# Uni-travelling-carrier photodiode: does uniform generation matter for the electron escape time?

## Question

I am modelling a uni-travelling-carrier photodiode for 850 nm light. It has a neutral p-GaAs absorber of thickness $W_A=$ 500 nm with an electron-blocking layer at one end, and a depleted AlGaAs collector of thickness $W_C=$ 500 nm at the other. The formula I have is

$$
H(\omega)\approx\frac{1}{1+j\omega\tau_A}\,\frac{\sin(\omega\tau_C/2)}{\omega\tau_C/2}\,e^{-j\omega\tau_C/2},\qquad
\tau_A=\frac{W_A^2}{3D_e}+\frac{W_A}{v_{th}},\qquad \tau_C=\frac{W_C}{v_e}.
$$

Here $D_e$ is the electron diffusion coefficient in the absorber, $v_{th}$ the velocity at which electrons leave it, and $v_e$ their velocity in the collector. The derivation takes the generation rate as uniform across the absorber, but the light decays as it is absorbed. Where does uniformity enter, what is the first correction, and does it matter from which side I illuminate?

## Answer

Uniformity enters in one place: the average of the escape time over the starting positions of the electrons. For a single pass of light with absorption coefficient $\alpha$, the first correction is

$$
\boxed{\;\delta\tau_A=\pm\frac{\alpha W_A^3}{24D_e}\;}
$$

with the plus sign for light entering through the blocking layer and the minus sign for light entering through the collector. So the side does matter. For your layers and the model parameters below, the shift is 1.04 ps on a $\tau_A$ of 21.7 ps. The bandwidth moves by a smaller fraction than this suggests, for a reason derived further down.

### Premises

I keep everything else in your formula's model:

- Transport is one-dimensional and linear in the light intensity. Electrons in the absorber move by diffusion with constant $D_e$, without a drift field and without recombination.
- The blocking layer at $x=0$ passes no electrons. At $x=W_A$ the outgoing electron flux is $v_{th}n(W_A)$, where $n$ is the excess electron density.
- Holes screen the absorber instantly, so it carries no alternating voltage. The terminals are held at constant bias.
- The collector absorbs no light, and electrons cross it at constant $v_e$.
- Time dependence is $e^{j\omega t}$, and $H$ is normalised to $H(0)=1$.

The collector factor follows directly. The total current density, conduction plus displacement, is the same at every position. Averaging it over the collector removes the displacement part, because the collector voltage is constant. What remains is the average of the electron current, whose phase at depth $y$ is $e^{-j\omega y/v_e}$:

$$
\frac{1}{W_C}\int_0^{W_C}e^{-j\omega y/v_e}\,dy
=\frac{\sin(\omega\tau_C/2)}{\omega\tau_C/2}\,e^{-j\omega\tau_C/2}.
$$

The generation profile does not appear here. It acts through the absorber alone.

### Where uniformity enters

Suppose electrons are created at a single depth $x_0$, at a steady rate of one per unit time and unit area. The mean time an electron spends in the absorber then equals the number stored per unit area.

No flux runs toward the blocking layer, so $n$ is flat for $x<x_0$. For $x>x_0$ the flux is 1, so $n$ falls with slope $-1/D_e$ and ends at $n(W_A)=1/v_{th}$. Adding up the stored electrons gives

$$
T(x_0)=\frac{x_0(W_A-x_0)}{D_e}+\frac{(W_A-x_0)^2}{2D_e}+\frac{W_A}{v_{th}}
=\frac{W_A^2-x_0^2}{2D_e}+\frac{W_A}{v_{th}}.
$$

Nothing has yet been said about the light. The generation profile $G(x)$ comes in at the next step:

$$
\tau_A=\langle T\rangle=\frac{\int_0^{W_A}G(x)\,T(x)\,dx}{\int_0^{W_A}G(x)\,dx}.
$$

With constant $G$, $\langle x^2\rangle=W_A^2/3$, and your formula for $\tau_A$ follows. The exit term $W_A/v_{th}$ is the same for every starting point, so no change of profile can alter it. The correction belongs wholly to the diffusion term.

### The first correction

Let light enter through the blocking layer, so that $G\propto e^{-\alpha x}$. Define $u=x/W_A$ and $a=\alpha W_A$. To first order in $a$ the weight is $1-au$, and

$$
\langle u^2\rangle=\frac{\tfrac13-\tfrac a4}{1-\tfrac a2}+O(a^2)=\frac13-\frac{a}{12}+O(a^2).
$$

Since the diffusion part of $T$ is $(W_A^2/2D_e)(1-u^2)$, its average rises by $(W_A^2/2D_e)(a/12)$. This is the boxed result. Carrying the expansion one order further gives

$$
\tau_A=\frac{W_A^2}{D_e}\left(\frac13+\frac{a}{24}-\frac{a^2}{720}+\dots\right)+\frac{W_A}{v_{th}}.
$$

The first correction is therefore a fraction $a/8$ of the diffusion term, and the second-order term is $a/30$ of the first-order one in magnitude.

For light entering through the collector, $G\propto e^{-\alpha(W_A-x)}\propto e^{+\alpha x}$. This is the same calculation with $a\to-a$, which reverses the first-order term. More electrons now start near the exit, and the mean escape time falls.

The average can also be done without expanding:

$$
\langle u^2\rangle=\frac{2-(a^2+2a+2)e^{-a}}{a^2(1-e^{-a})}.
$$

Strong absorption shows the range of the effect. If all electrons start at the blocking layer, the diffusion term becomes $W_A^2/(2D_e)$, which is $3/2$ of its uniform value. If they all start at the exit, it vanishes and $W_A/v_{th}$ remains.

### Size for your layers

The photon energy at 850 nm is 1.46 eV. The band gap of GaAs at 300 K is 1.42 eV (compiled value, Wing 2021), so the photons lie above the gap.

For the remaining inputs I use assumed model parameters: $\alpha=$ 10⁴ cm⁻¹, $D_e=$ 50 cm²/s, $v_{th}=$ 10⁷ cm/s and $v_e=$ 10⁷ cm/s. The times and bandwidths below are results of this model.

These values give $a=$ 0.500. The uniform-generation time splits into 16.7 ps of diffusion and 5 ps of exit delay. The first correction is 1.04 ps, which is 6.25 % of the diffusion term and 4.81 % of the whole $\tau_A$.

The unexpanded average gives a shift of +1.02 ps for entry through the blocking layer and −1.05 ps for entry through the collector. The first-order formula overstates the first shift by 2.1 % and understates the second by 1.2 %.

The first-order and unexpanded values of $\tau_A$ are compared below for both directions of illumination as $\alpha$ varies, with $W_A=$ 500 nm, $D_e=$ 50 cm²/s and $v_{th}=$ 10⁷ cm/s held fixed. At the assumed $\alpha$ the two values nearly coincide for either direction. Toward stronger absorption the first-order line rises clearly above the unexpanded curve for light through the blocking layer, while for light through the collector the two stay close over the range shown.

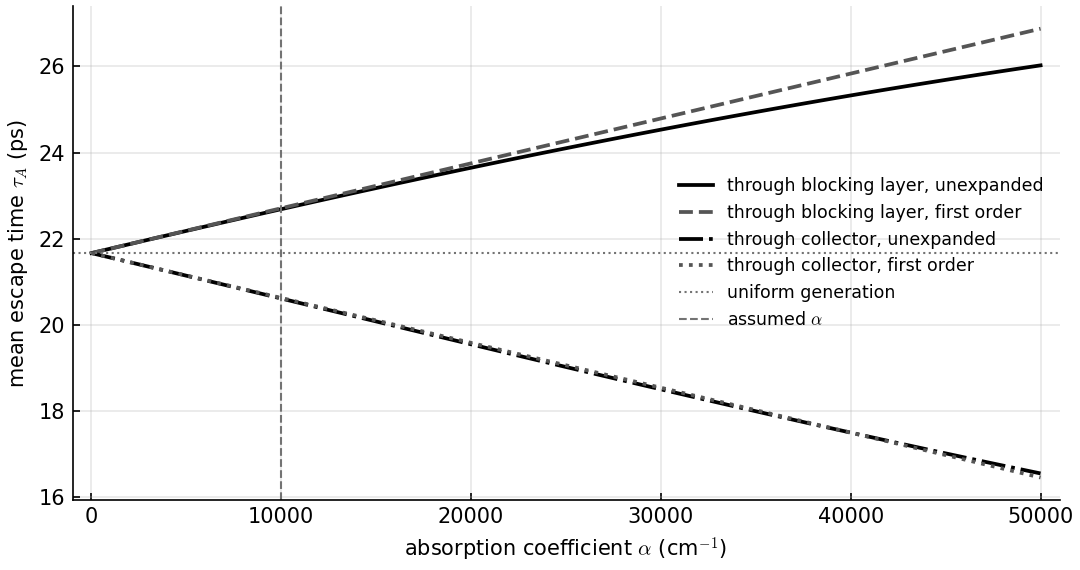

### Why the bandwidth changes by less

It is tempting to put the corrected $\tau_A$ into $1/(1+j\omega\tau_A)$ and read off a new bandwidth. That overstates the effect. The mean escape time fixes the phase of the response at low frequency, whereas the magnitude depends on the spread of escape times.

Let $t$ be the random escape time of an electron. The absorber response is $H_A=\langle e^{-j\omega t}\rangle$, averaged over diffusion paths and starting points, and therefore

$$
|H_A|^2=1-\omega^2\sigma^2+O(\omega^4),\qquad \sigma^2=\langle t^2\rangle-\langle t\rangle^2.
$$

The one-pole form gives $1-\omega^2\tau_A^2+\dots$ instead, which amounts to replacing $\sigma$ by $\tau_A$.

To find $\sigma$, let $\psi(u)$ be the average of $e^{-j\omega t}$ for electrons starting at $u$. With $\kappa^2=j\omega W_A^2/D_e$ and $h=D_e/(v_{th}W_A)$, the backward diffusion equation and its boundary conditions are

$$
\psi''=\kappa^2\psi,\qquad \psi'(0)=0,\qquad h\,\psi'(1)=1-\psi(1).
$$

The solution, averaged over the generation profile, is

$$
H_A=\frac{\langle\cosh\kappa u\rangle}{\cosh\kappa+h\kappa\sinh\kappa}.
$$

Expanding $\ln H_A$ to order $\kappa^4$ gives the variance:

$$
\frac{\sigma^2}{(W_A^2/D_e)^2}=\frac16+\frac{2h}{3}+h^2+\frac{\langle u^4\rangle}{12}-\frac{\langle u^2\rangle^2}{4}.
$$

For uniform generation, $\langle u^4\rangle=1/5$ and $\langle u^2\rangle=1/3$, so the right-hand side is $7/45+2h/3+h^2$.

For the exponential profile, $\langle u^4\rangle=1/5-a/15$ and $\langle u^2\rangle=1/3-a/12$ to first order. The two changes partly cancel:

$$
\delta\!\left[\frac{\sigma^2}{(W_A^2/D_e)^2}\right]=-\frac{a}{180}+\frac{a}{72}=\frac{a}{120}.
$$

The one-pole form would change the same coefficient by

$$
\delta\!\left[\frac{\tau_A^2}{(W_A^2/D_e)^2}\right]=2\left(\frac13+h\right)\frac{a}{24}=\frac{a}{36}+\frac{ha}{12}.
$$

Their ratio is $10/3+10h$. With $h=$ 0.100 here, the one-pole form exaggerates the profile's effect on the $\omega^2$ roll-off by a factor of 4.33.

For the bandwidth itself, I average $\cosh\kappa u$ over the exponential profile in closed form:

$$
\langle\cosh\kappa u\rangle=\frac{a}{1-e^{-a}}\;
\frac{a-e^{-a}(a\cosh\kappa+\kappa\sinh\kappa)}{a^2-\kappa^2}.
$$

Its uniform limit is $\sinh\kappa/\kappa$. Including the collector factor and solving $|H|^2=1/2$ gives the table. "Full" uses the diffusion response above, and "one-pole" uses $1/(1+j\omega\tau_A)$ with the $\tau_A$ of the same row.

| Generation | $\tau_A$ (ps) | Full bandwidth (GHz) | One-pole bandwidth (GHz) |
|---|---:|---:|---:|
| Uniform | 21.67 | 6.689 | 7.313 |
| Light through blocking layer | 22.69 | 6.584 | 6.987 |
| Light through collector | 20.61 | 6.827 | 7.684 |

Light through the blocking layer lowers the full bandwidth by 1.58 % relative to uniform generation. The one-pole form puts that reduction at 4.46 %. So use the boxed correction for the delay, and use the full $H_A$ when you want the change in bandwidth.

### What a mirror does

Now let light enter through the blocking layer and reflect from a mirror beyond the collector, with power reflectivity $R$. I add the intensities of the two passes, leaving out interference. The profile becomes

$$
G\propto e^{-au}+R\,e^{-a(2-u)}.
$$

The second pass slopes the other way. To first order the relative slope of $G$ is reduced by $(1-R)/(1+R)$, and so is the correction:

$$
\delta\tau_A=\frac{1-R}{1+R}\,\frac{\alpha W_A^3}{24D_e}.
$$

At $R=1$ the first-order term vanishes. The profile is then proportional to $\cosh[a(1-u)]$, and the leading shift is of second order:

$$
\delta\tau_A=\frac{7a^2}{360}\,\frac{W_A^2}{D_e}.
$$

For your layers this is 0.243 ps, compared with 1.04 ps for the single pass. A perfect mirror therefore brings the mean escape time closer to the uniform-generation value, although the profile is still not flat.

### Using the result

For a single pass, the first-order shift stays below a fraction $\eta$ of the diffusion term when $\alpha W_A<8\eta$. At fixed $\alpha$ and $D_e$ the shift grows as $W_A^3$, while the diffusion term grows as $W_A^2$. Doubling the absorber thickness thus multiplies the first-order shift by eight and doubles its share of the diffusion time.